\section{Gate swing of a graphene barristor: one cone, one capacitor, one level}

\subsection{Conventions and premises}

A barristor is a stack of gate, insulator, graphene and semiconductor. The gate sets the graphene Fermi level $\mu$, and with it the Schottky barrier that electrons cross on their way through the semiconductor to the drain. Energies are measured from the Dirac point, $q>0$ is the elementary charge, and $kT$ is the thermal energy. The graphene is grounded, the drain voltage is fixed, and the gate voltage $V>0$ is measured from the value at which the graphene is neutral. The swing of a current of magnitude $I$ is $dV/d\log_{10}I$, and we write $S_0=\ln(10)\,kT/q$. The premises are as follows.

\begin{enumerate}
\item[(i)] The insulator is a linear capacitor with capacitance $C$ per area and contains no charge that varies with $V$.
\item[(ii)] Charge on the semiconductor side of the graphene is left out of the electrostatics.
\item[(iii)] The charge of the graphene is counted with zero-temperature statistics.
\item[(iv)] The conduction-band edge at the interface lies at a fixed energy $\Delta$, so that the barrier $\phi=\Delta-\mu$ follows the Fermi level. Electrons carry the current, with transfer rates independent of $V$.
\item[(v)] The junction is in reverse saturation: the drain takes up electrons and returns none.
\item[(vi)] The emitting graphene states have the Boltzmann occupation $e^{-(E-\mu)/kT}$, which is the limit $\phi\gg kT$ of the Fermi function $f(E)=1/(1+e^{(E-\mu)/kT})$ for $E\ge\Delta$.
\end{enumerate}

\subsection{The cone and the capacitor}

For each momentum $\mathbf p$, graphene is represented by two basis functions, one per sublattice, with the Hamiltonian
\begin{equation}
H=v\begin{pmatrix}0&p_x-ip_y\\ p_x+ip_y&0\end{pmatrix}.
\end{equation}
Its eigenvalues $\pm v|\mathbf p|$ form a cone, which is counted four times for spin and valley. By (iii), the excess electrons fill a disc of radius $\mu/v$ in the upper band. Their number per area and the density of states are
\begin{equation}
n=\frac{4\pi(\mu/v)^2}{(2\pi\hbar)^2}=\frac{\mu^2}{\pi\hbar^2v^2},
\qquad
D(E)=\frac{2|E|}{\pi\hbar^2v^2}.
\label{eq:bar-n}
\end{equation}

Grounding fixes the electrochemical potential of the sheet. Raising the Fermi level by $\mu$ relative to the Dirac point therefore raises the electrostatic potential of the sheet by $\mu/q$, and the voltage across the insulator changes by $V-\mu/q$. By (i) and (ii), the gate charge balances the graphene charge:
\begin{equation}
C\left(V-\frac{\mu}{q}\right)=qn.
\label{eq:bar-balance}
\end{equation}
Inserting Eq.~\eqref{eq:bar-n} gives a quadratic equation with a single voltage scale,
\begin{equation}
qV=\mu+\frac{\mu^2}{4qV_0},
\qquad
V_0=\frac{\pi\hbar^2v^2C}{4q^3}.
\label{eq:bar-quad}
\end{equation}
Its positive root and the slope of that root are
\begin{equation}
\mu=2qV_0\left(\sqrt{1+V/V_0}-1\right),
\qquad
\frac{d\mu}{dV}=\frac{q}{\sqrt{1+V/V_0}}.
\label{eq:bar-mu}
\end{equation}

\subsection{Current through one level}

The semiconductor is reduced to one spinless level at $E=\Delta$. It exchanges electrons with the graphene at the rate $\gamma_g$ and empties into the drain at the rate $\gamma_d$. By (v), its occupation $\rho$ obeys
\begin{equation}
\frac{d\rho}{dt}=\gamma_g\,[f(\Delta)-\rho]-\gamma_d\,\rho .
\end{equation}
In the steady state $\rho=\gamma_g f(\Delta)/(\gamma_g+\gamma_d)$, and the current $q\gamma_d\rho$ is
\begin{equation}
I=\frac{q\gamma}{1+e^{\phi/kT}},
\qquad
\gamma=\frac{\gamma_g\gamma_d}{\gamma_g+\gamma_d}.
\label{eq:bar-I}
\end{equation}
By (iv), $d\ln I/d\mu=[1-f(\Delta)]/kT$. Combining this with Eq.~\eqref{eq:bar-mu} gives the swing of the level with the full Fermi function,
\begin{equation}
S_1=S_0\sqrt{1+V/V_0}\,\left(1+e^{-\phi/kT}\right),
\label{eq:bar-S1}
\end{equation}
from which both rates have cancelled. Under (vi) the current is $q\gamma e^{-\phi/kT}$, the last factor is absent, and the swing is
\begin{equation}
S=\ln(10)\,\frac{kT}{q}\sqrt{1+\frac{4q^3V}{\pi\hbar^2v^2C}}.
\label{eq:bar-S}
\end{equation}
This is the gate swing of the barristor under premises (i)--(vi). It tends to $S_0$ as $V\to0^+$, increases with $V$, and reaches $2S_0$ at $V=3V_0$. Raising the current by $N$ decades from neutrality requires $\mu=qNS_0$, and hence, by Eq.~\eqref{eq:bar-quad}, the gate voltage
\begin{equation}
V_N=NS_0+\frac{(NS_0)^2}{4V_0}.
\label{eq:bar-VN}
\end{equation}

\subsection{Comparison with the general statement}

Replace the level by any set of channels with a total transmission $\mathcal T(E)\ge0$ that vanishes below $\Delta$ and is independent of $V$. With (v), the Landauer formula reads
\begin{equation}
I=\frac{q}{2\pi\hbar}\int\mathcal T(E)\,f(E)\,dE ,
\end{equation}
where the integral is taken to converge. The level is the case $\mathcal T=2\pi\hbar\gamma\,\delta(E-\Delta)$. Under (vi) the factor $e^{\mu/kT}$ comes out of the integral, so that $d\ln I/d\mu=1/kT$ for every such $\mathcal T$. For any increasing function $n(\mu)$, differentiating Eq.~\eqref{eq:bar-balance} then gives
\begin{equation}
\frac{dV}{d\log_{10}I}=S_0\,q\frac{dV}{d\mu}=S_0\left(1+\frac{C_q}{C}\right),
\qquad
C_q=q^2\frac{dn}{d\mu},
\label{eq:bar-gen}
\end{equation}
where $C_q$ is the quantum capacitance. For the cone, $1+C_q/C=1+\mu/(2qV_0)=\sqrt{1+V/V_0}$. A semiconductor with any number of channels thus has the swing \eqref{eq:bar-S} of the single level.

The cone admits no similar reduction. If Eq.~\eqref{eq:bar-S} holds on an interval starting at $V=0$, Eq.~\eqref{eq:bar-gen} fixes $d\mu/dV$, and integration from $\mu=0$ returns Eq.~\eqref{eq:bar-mu}. It follows that $C_q=C\mu/(2qV_0)$. Under (iii) $C_q=q^2D(\mu)$, so the density of states must be linear over the energies swept, which no finite set of graphene levels achieves.

\subsection{Lifting one premise at a time}

\paragraph{Fermi occupation of the emitting states.}
Without (vi), $kT\,d\ln I/d\mu$ is the average of $1-f$ with the weight $\mathcal Tf$. Since $0<f(E)\le f(\Delta)$ for $E\ge\Delta$, the swing for any $\mathcal T$ lies between $S$ and $S_1$. The single level attains the upper bound, and $e^{-\phi/kT}$ bounds the relative excess over $S$.

\paragraph{Thermal charge in the graphene.}
Without (iii), $n$ is the density of electrons minus that of holes. With $\eta=\mu/kT$ and $F_1(\eta)=\int_0^\infty x\,dx/(1+e^{x-\eta})$, Eq.~\eqref{eq:bar-balance} becomes
\begin{equation}
\frac{qV}{kT}=\eta+\frac{kT}{2qV_0}\left[F_1(\eta)-F_1(-\eta)\right].
\label{eq:bar-eta}
\end{equation}
Because $F_1'(\eta)=\ln(1+e^\eta)$, Eq.~\eqref{eq:bar-gen} gives
\begin{equation}
S_T=S_0\left[1+\frac{kT}{qV_0}\ln\left(2\cosh\frac{\eta}{2}\right)\right].
\label{eq:bar-ST}
\end{equation}
At neutrality $\eta=0$, and $S_T$ exceeds $S_0$ by the fraction $(kT/qV_0)\ln2$.

\paragraph{A depleted semiconductor film.}
In place of (ii), let the semiconductor be a fully depleted film of thickness $d$ and relative permittivity $\kappa_s$, with the drain on its far face. Its capacitance per area, $C_s=\kappa_s\varepsilon_0/d$, adds $C_s\mu/q$ to the right side of Eq.~\eqref{eq:bar-balance}. With $r=C_s/C$, the quadratic becomes $qV=(1+r)\mu+\mu^2/(4qV_0)$, and the swing is
\begin{equation}
S_d=S_0\sqrt{(1+r)^2+V/V_0}.
\label{eq:bar-Sd}
\end{equation}
Comparing the radicands shows that $S\le S_d\le(1+r)S$.

\subsection{Numbers for graphene on MoS$_2$}

Take a HfO$_2$ gate dielectric of thickness $t_{\mathrm{ox}}=5$~nm at $T=300$~K. We assume a relative permittivity $\kappa=20$ for the oxide, a velocity $v=1000$~km/s, a level energy $\Delta=0.6$~eV and a MoS$_2$ thickness $d=50$~nm, so the results are those of the model. For $\kappa_s$ we use the compiled static dielectric constant of bulk MoS$_2$ along the $c$ axis, 6.28 (Pike 2018). These inputs give $C=\kappa\varepsilon_0/t_{\mathrm{ox}}=3.54$~$\mu$F/cm$^2$, $V_0=75.2$~mV, $S_0=59.5$~mV per decade and $r=0.0314$. Table~\ref{tab:bar} lists the solution.

\begin{table}[ht]
\centering
\caption{Fermi level from Eq.~\eqref{eq:bar-mu}, barrier, and current ratio from Eq.~\eqref{eq:bar-I}. The swings, in mV per decade, follow from Eqs.~\eqref{eq:bar-S}, \eqref{eq:bar-S1}, \eqref{eq:bar-ST} and \eqref{eq:bar-Sd}; for $S_T$, Eq.~\eqref{eq:bar-eta} is solved numerically.}
\label{tab:bar}
\begin{tabular}{cccccccc}
\hline
$V$ (V) & $\mu$ (meV) & $\phi$ (meV) & $\log_{10}[I/I(0)]$ & $S$ & $S_1$ & $S_T$ & $S_d$\\
\hline
$0^+$ & 0 & 600.0 & 0 & 59.5 & 59.5 & 73.7 & 61.4\\
0.1 & 79.2 & 520.8 & 1.33 & 90.9 & 90.9 & 90.2 & 92.1\\
0.25 & 162.4 & 437.6 & 2.73 & 123.8 & 123.8 & 122.4 & 124.7\\
0.5 & 265.6 & 334.4 & 4.46 & 164.6 & 164.6 & 163.6 & 165.3\\
1 & 418.3 & 181.7 & 7.03 & 225.1 & 225.3 & 224.3 & 225.6\\
\hline
\end{tabular}
\end{table}

At $V=1$~V the barrier is $7.03\,kT$, and $S_1$ exceeds $S$ by 0.089\%. Thermal charge raises the swing at neutrality by 24\%, and changes it by less than 2\% at the other four tabulated voltages. The depleted film raises it by at most 3.1\%. By Eq.~\eqref{eq:bar-S}, the swing is twice $S_0$ at $V=0.226$~V. By Eq.~\eqref{eq:bar-VN}, the first 6 decades of current take 0.781~V, a mean swing of 130~mV per decade.

The relative deviation of $S_T$, $S_d$ and $S_1$ from the swing $S$ of Eq.~\eqref{eq:bar-S} is plotted against the gate voltage for $T=300$~K, $V_0=75.2$~mV, $r=0.0314$ and $\Delta=0.6$~eV. Thermal charge dominates near neutrality, and its correction turns slightly negative near $V_0$, while that of the depleted film falls steadily from 3.1\%. The Fermi occupation matters only above about 1~V, where the barrier shrinks to a few $kT$ and $S_1$ rises steeply above $S$.

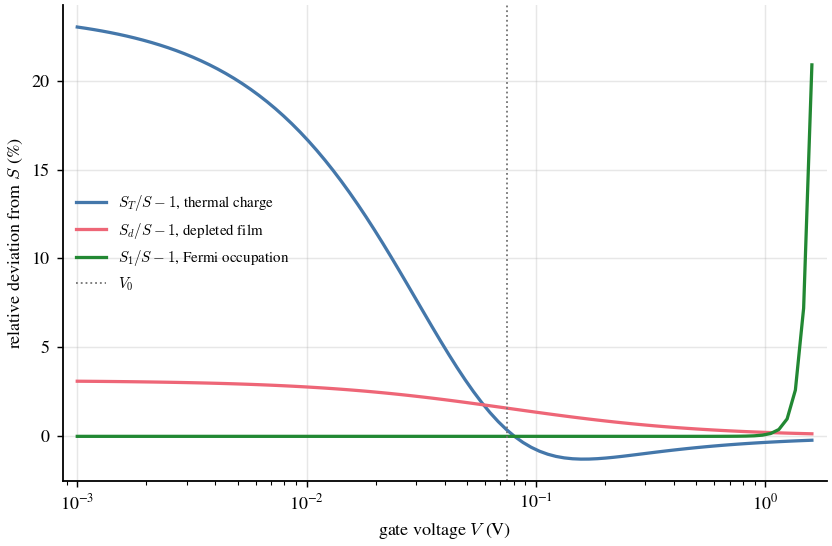

